\section*{Question: N$_2$ against H on a metal line under cathodic bias}

I am modelling a ruthenium wiring line that serves as the cathode in an acid electrolyte, with N$_2$ above the liquid at 1 bar or at 50 bar. Adsorbed N$_2$ can be reduced to NH$_3$, and adsorbed H can leave as H$_2$. Both need the same surface sites. I have been told that the coverage ratio is
\[
\frac{\theta_X}{\theta_H}=K_Xp_X\exp\!\left(\frac{\Delta G_H+eU}{k_BT}\right),
\]
with $X=\mathrm{N_2}$ and $U$ measured against the reversible hydrogen electrode (RHE), so that N$_2$ loses a factor of ten for every 59 mV of cathodic bias at 298.15 K. Does this follow from equilibrium alone, or does it need the kinetics? How does it limit the share of the current that goes into N$_2$, what does the higher pressure buy, and when does a lower proton activity help?

\section*{Answer}

The coverage law follows from equilibrium of the two adsorption steps. It also follows from the rate equations, which show in addition at what bias it ends. I derive it both ways, and the current ratio with it.

\subsection*{Conventions and result}

A site is vacant ($*$), holds one N$_2$, or holds one H. The fractions of sites are $\theta_*$, $\theta_X$ and $\theta_H$. The electrode potential $E$ is measured against the standard hydrogen electrode, and a cathodic bias makes it more negative. The proton donor is the hydrated proton, with activity $a$. The RHE has H$_2$ at the standard pressure $p^\circ$ of 1 bar, so that
\begin{equation}
eU=eE-k_BT\ln a .
\label{eq:rhe}
\end{equation}
$\Delta G_H$ is the free energy of $\tfrac12\mathrm{H_2}+*\to\mathrm{H}^*$ with H$_2$ at $p^\circ$ and without the entropy of distributing H over the sites. Likewise $\Delta G_X$ belongs to $\mathrm{N_2}+*\to\mathrm{N_2^*}$, and $K_X=e^{-\Delta G_X/k_BT}/p^\circ$.

Adsorbed H leaves by the Heyrovsky step, $\mathrm{H^*+H^++e^-\to H_2}+*$, at the rate $k_H\theta_H$ per site. Adsorbed N$_2$ is reduced at the rate $k_X\theta_X$. Per molecule, H$_2$ takes 2 electrons, and N$_2$ takes $n_X=6$ because $\mathrm{N_2+6H^++6e^-\to2NH_3}$. The rate coefficients are
\begin{equation}
k_i=k_i^0\,a^{m_i}\,e^{-\alpha_i eE/k_BT},\qquad i=X,H,
\label{eq:k}
\end{equation}
where $m_i$ is the number of protons that the rate-determining step takes from solution and $\alpha_i$ is its transfer coefficient. For the Heyrovsky step $m_H=1$. The result, with $j_X$ and $j_H$ the magnitudes of the two currents, is
\begin{equation}
\frac{\theta_X}{\theta_H}=K_Xp_X\,e^{(\Delta G_H+eU)/k_BT},
\qquad
R\equiv\frac{j_X}{j_H}=\frac{n_Xk_X\theta_X}{2k_H\theta_H}.
\label{eq:result}
\end{equation}
The share of the current that reduces N$_2$ is $R/(1+R)$.

\subsection*{Route 1: counting the states of the surface}

Take $N$ equivalent sites without interaction between their occupants. Let $z_X$ and $z_H$ be the statistical weights of a site with N$_2$ and with H, relative to a vacant site. A surface with $N_X$ molecules and $N_H$ atoms can be arranged in $N!/[N_X!\,N_H!\,(N-N_X-N_H)!]$ ways, and the sum over all numbers is the multinomial expansion
\begin{equation}
\Xi=\sum_{N_X,N_H}\frac{N!\;z_X^{N_X}z_H^{N_H}}{N_X!\,N_H!\,(N-N_X-N_H)!}=(1+z_X+z_H)^N .
\end{equation}
The mean number of molecules is $z_X\,\partial\ln\Xi/\partial z_X$, and the same holds for H. Hence
\begin{equation}
\theta_X=\frac{z_X}{1+z_X+z_H},\qquad
\theta_H=\frac{z_H}{1+z_X+z_H},\qquad
\frac{\theta_X}{\theta_H}=\frac{z_X}{z_H}.
\label{eq:theta}
\end{equation}
The competition for sites sits in the common denominator, which cancels in the ratio.

The weights follow from the reservoirs. N$_2$ comes from an ideal gas with chemical potential $\mu_X^\circ+k_BT\ln(p_X/p^\circ)$. Subtracting the free energy of the adsorbed molecule gives
\begin{equation}
z_X=e^{-\Delta G_X/k_BT}\,\frac{p_X}{p^\circ}=K_Xp_X .
\end{equation}
H comes from a proton in solution and an electron in the metal. At $E=0$ and $a=1$ this pair is in equilibrium with $\tfrac12\mathrm{H_2}$ at $p^\circ$. A potential $E$ changes the electron's energy by $-eE$, and the activity changes the proton's chemical potential by $k_BT\ln a$. The pair therefore has
\begin{equation}
\mu_{\mathrm{H^+}}+\mu_{\mathrm{e^-}}=\tfrac12\mu^\circ_{\mathrm{H_2}}+k_BT\ln a-eE=\tfrac12\mu^\circ_{\mathrm{H_2}}-eU ,
\end{equation}
and the weight of an H atom is
\begin{equation}
z_H=e^{-(\Delta G_H+eU)/k_BT}.
\end{equation}
The quotient $z_X/z_H$ is the coverage law in \eqref{eq:result}.

For the currents, admit two more states of a site: the activated complexes of the two reduction steps. Each forms from its adsorbate with $m_i$ protons, and a part $\alpha_i$ of the potential change enters its free energy. With $\Delta_i^\ddagger$ the activation free energy at $E=0$ and $a=1$, their weights are
\begin{equation}
y_i=z_i\,a^{m_i}\,e^{-(\Delta_i^\ddagger+\alpha_ieE)/k_BT}.
\end{equation}
Transition-state theory gives the rate as $k_BT/h$, with $h$ Planck's constant, times the fraction of sites in the activated state. The sum $\Xi_1$ of all weights of one site divides both $y_i$ and $z_i$, so
\begin{equation}
\frac{k_BT}{h}\frac{y_i}{\Xi_1}=k_i\theta_i,\qquad
k_i=\frac{k_BT}{h}\,a^{m_i}e^{-(\Delta_i^\ddagger+\alpha_ieE)/k_BT},
\end{equation}
which is \eqref{eq:k} with $k_i^0=(k_BT/h)\,e^{-\Delta_i^\ddagger/k_BT}$. Multiplying the rates by 6 and 2 electrons gives the current ratio in \eqref{eq:result}. Written out with \eqref{eq:rhe}, it reads
\begin{equation}
R=\frac{n_Xk_X^0}{2k_H^0}\,K_Xp_X\,a^{m_X-m_H-1}
\exp\!\left[\frac{\Delta G_H+(1+\alpha_H-\alpha_X)eE}{k_BT}\right].
\label{eq:full}
\end{equation}

At fixed $a$, the coverage ratio falls tenfold when $E$ goes down by $(k_BT/e)\ln10$, which is 59.2 mV at 298.15 K. The current ratio falls at the same pace if $\alpha_X=\alpha_H$.

The proton activity enters in two ways. At fixed $E$, with $\theta_H$ from \eqref{eq:theta}, the reaction orders of the separate currents are
\begin{equation}
\frac{\partial\ln j_H}{\partial\ln a}=1+m_H-\theta_H,\qquad
\frac{\partial\ln j_X}{\partial\ln a}=m_X-\theta_H .
\label{eq:orders}
\end{equation}
On an H-poor surface, $\theta_H\to0$, they are $1+m_H$ and $m_X$. A lower activity favours N$_2$ when hydrogen evolution has the higher order. Since $\theta_H$ drops out of the difference, the same criterion, $1+m_H>m_X$, holds at any H coverage.

At fixed $U$, a change of $a$ also moves $E$ by \eqref{eq:rhe}, and \eqref{eq:full} gives $R\propto a^{\,m_X-m_H+\alpha_H-\alpha_X}$. For equal transfer coefficients the criterion is then $m_H>m_X$. If both steps take one proton, dilution helps N$_2$ at fixed $E$ and leaves $R$ unchanged at fixed $U$.

\subsection*{Route 2: steady state of the rate equations}

This route uses no partition function and does not put the adsorbates in equilibrium at the start. N$_2$ is captured at the rate $c_Xp_X\theta_*$ and desorbs at the rate $d_X\theta_X$. H arrives by the Volmer step, $\mathrm{H^++e^-}+*\to\mathrm{H^*}$, at the rate $w_+a\theta_*$ and returns to solution at the rate $w_-\theta_H$. Each reduction event ends with a vacant site. In the steady state,
\begin{align}
0&=c_Xp_X\theta_*-(d_X+k_X)\theta_X,\\
0&=w_+a\,\theta_*-(w_-+k_H)\theta_H .
\end{align}
Solving each line for its coverage and dividing removes $\theta_*$:
\begin{equation}
\frac{\theta_X}{\theta_H}=\frac{c_Xp_X}{d_X}\,\frac{w_-}{w_+a}\;
\frac{1+k_H/w_-}{1+k_X/d_X}.
\label{eq:steady}
\end{equation}

Two ratios of rate constants are still needed. Without reduction, capture and desorption of N$_2$ balance, which identifies $c_X/d_X$ with the Langmuir constant $K_X$. For H, consider the electrode at $U=0$ in equilibrium with H$_2$ at $p^\circ$. By detailed balance the Volmer step must then give the same $\theta_H/\theta_*$ as adsorption from the gas, namely $e^{-\Delta G_H/k_BT}$. This fixes $w_+/w_-$ at $E=0$ and $a=1$. The Butler--Volmer law with transfer coefficient $\beta$ supplies the dependence on potential:
\begin{equation}
w_+=w_0\,e^{-\beta(\Delta G_H+eE)/k_BT},\qquad
w_-=w_0\,e^{(1-\beta)(\Delta G_H+eE)/k_BT}.
\end{equation}
Whatever the value of $\beta$,
\begin{equation}
\frac{w_-}{w_+a}=\frac1a\,e^{(\Delta G_H+eE)/k_BT}=e^{(\Delta G_H+eU)/k_BT}.
\end{equation}
With $k_H\ll w_-$ and $k_X\ll d_X$, the last fraction in \eqref{eq:steady} tends to 1, and the coverage law in \eqref{eq:result} is recovered.

The electrons are counted from the same balance. In the steady state the net Volmer rate $w_+a\theta_*-w_-\theta_H$ equals $k_H\theta_H$. Each H$_2$ thus takes one electron in the Volmer step and one in the Heyrovsky step, so $j_H\propto2k_H\theta_H$. Each reduced N$_2$ takes $n_X$, so $j_X\propto n_Xk_X\theta_X$. Their quotient is the current ratio in \eqref{eq:result}.

Equation \eqref{eq:steady} also tells where the law ends. A more negative $E$ raises $k_H$ and lowers $w_-$. At $a=1$ they become equal at the bias $\eta=-U$ given by
\begin{equation}
e\eta_c=\frac{k_BT\ln(w_0/k_H^0)+(1-\beta)\Delta G_H}{1+\alpha_H-\beta}.
\label{eq:etac}
\end{equation}
Far beyond it, $k_H\gg w_-$, and H is removed before it can return to solution. As long as $k_X\ll d_X$,
\begin{equation}
R\to\frac{n_Xk_X}{2w_+a}\,K_Xp_X .
\label{eq:floor}
\end{equation}
If $\alpha_X=\beta$, the potential cancels, and $R$ levels off instead of falling tenfold per step.

\subsection*{What the pressure buys}

To put in numbers I use a model line with $a=1$, where $U=E$, and a bias of 0.20 V below the RHE. The assumed adsorption free energies are $\Delta G_H$ = 0.10 eV and $\Delta G_X$ = 0.05 eV. I also assume one common rate coefficient, $k_X=k_H$. For a line with these adsorption energies and $k_X\le k_H$ on which the coverage law holds, the last two columns are upper limits at this bias, because $R$ is then the tabulated value times $k_X/k_H$.

\begin{center}
\begin{tabular}{cccc}
$p_X$ (bar) & $\theta_X/\theta_H$ & $R$ & N$_2$ share of current (\%)\\
\hline
1 & 0.00291 & 0.00874 & 0.867\\
50 & 0.146 & 0.437 & 30.4
\end{tabular}
\end{center}

Pressure multiplies the coverage ratio, and bias divides it exponentially. The step from 1 to 50 bar is therefore used up by an extra bias of $(k_BT/e)\ln(p_2/p_1)$ = 101 mV. Equal coverages occur at
\begin{equation}
e\eta_{\mathrm{eq}}=\Delta G_H-\Delta G_X+k_BT\ln(p_X/p^\circ),
\end{equation}
which is 0.0500 V at the lower pressure and 0.151 V at the higher one. At the chosen bias H is in the majority at both pressures.

The higher pressure leaves the model surface with $\theta_H$ = 0.858. If both steps take one proton, \eqref{eq:orders} gives the orders 1.14 for hydrogen evolution and 0.142 for N$_2$ reduction at fixed $E$. They differ by one, so a tenfold dilution at fixed $E$ raises $R$ tenfold.

For the rate equations I assume $w_0$ = 10⁵ s$^{-1}$, $d_X$ = 10⁹ s$^{-1}$, $k_X^0=k_H^0$ = 1 s$^{-1}$, and the value 0.5 for each transfer coefficient. At the chosen bias $k_H/w_-$ is 0.00343, and the full steady state agrees with the coverage law to better than one per cent. The crossover \eqref{eq:etac} lies at 0.346 V. At a bias of 0.60 V and the higher pressure, \eqref{eq:floor} gives $R$ = 0.00150, whereas continuing the exponential law would give 7.57 × 10⁻⁸.

The bias $\eta$ is varied in the figure, which shows $R$ for the model line at 1 and 50 bar, from the full steady state \eqref{eq:steady} and from the coverage law, with $a=1$, 298.15 K and the other parameters as above. At each pressure the two curves coincide at small bias and separate around $\eta_c$, beyond which the steady state levels off while the coverage law keeps falling. The higher pressure raises $R$ by the same factor at every bias.

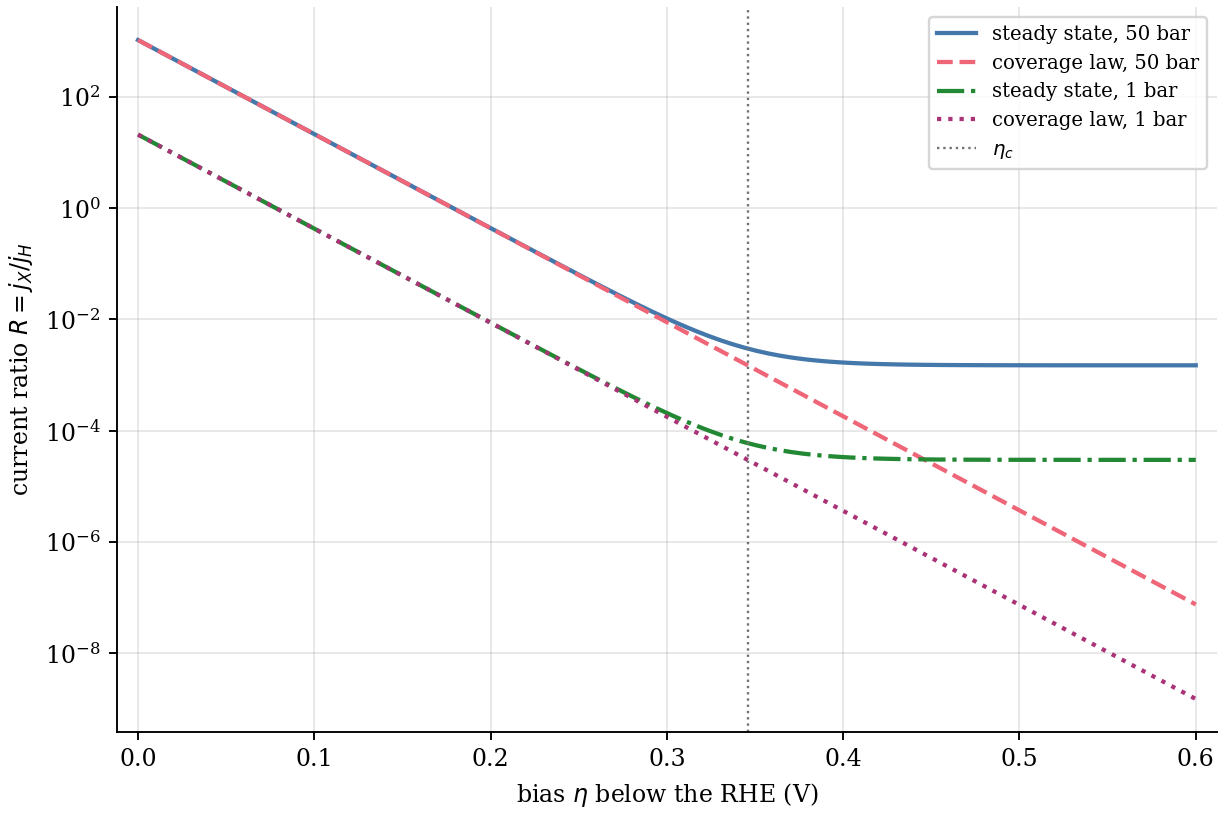

\subsection*{What each route assumes}

Both routes take equivalent sites that hold one species each, no interaction between adsorbates, an ideal gas, and values of $K_X$ and $\Delta G_H$ that do not depend on potential or pressure. Both let H$_2$ form by the Heyrovsky step, take the protons for N$_2$ from solution and not from adsorbed H, and neglect the reverse of the two reduction steps.

\textbf{Route 1} further assumes that N$_2^*$ and H$^*$ are in equilibrium with gas and electrolyte while current flows. For the currents it needs transition-state theory: activated complexes in equilibrium with their adsorbates, and no recrossing. It needs no rate constant for adsorption and no mechanism by which N$_2$ or H reaches the surface.

\textbf{Route 2} further assumes mass-action rates, a steady state, the Butler--Volmer law for the Volmer step, and the form \eqref{eq:k} for the reduction steps. It takes detailed balance from equilibrium, but the equilibrium of the working surface comes out as the limit $k_H\ll w_-$, $k_X\ll d_X$. Intermediates of N$_2$ reduction may occupy sites as well, provided that they end as product and a vacant site: they lower $\theta_*$, which cancels in \eqref{eq:steady}.

So equilibrium is enough for the coverage law, and the kinetics set the bias up to which that equilibrium can be used.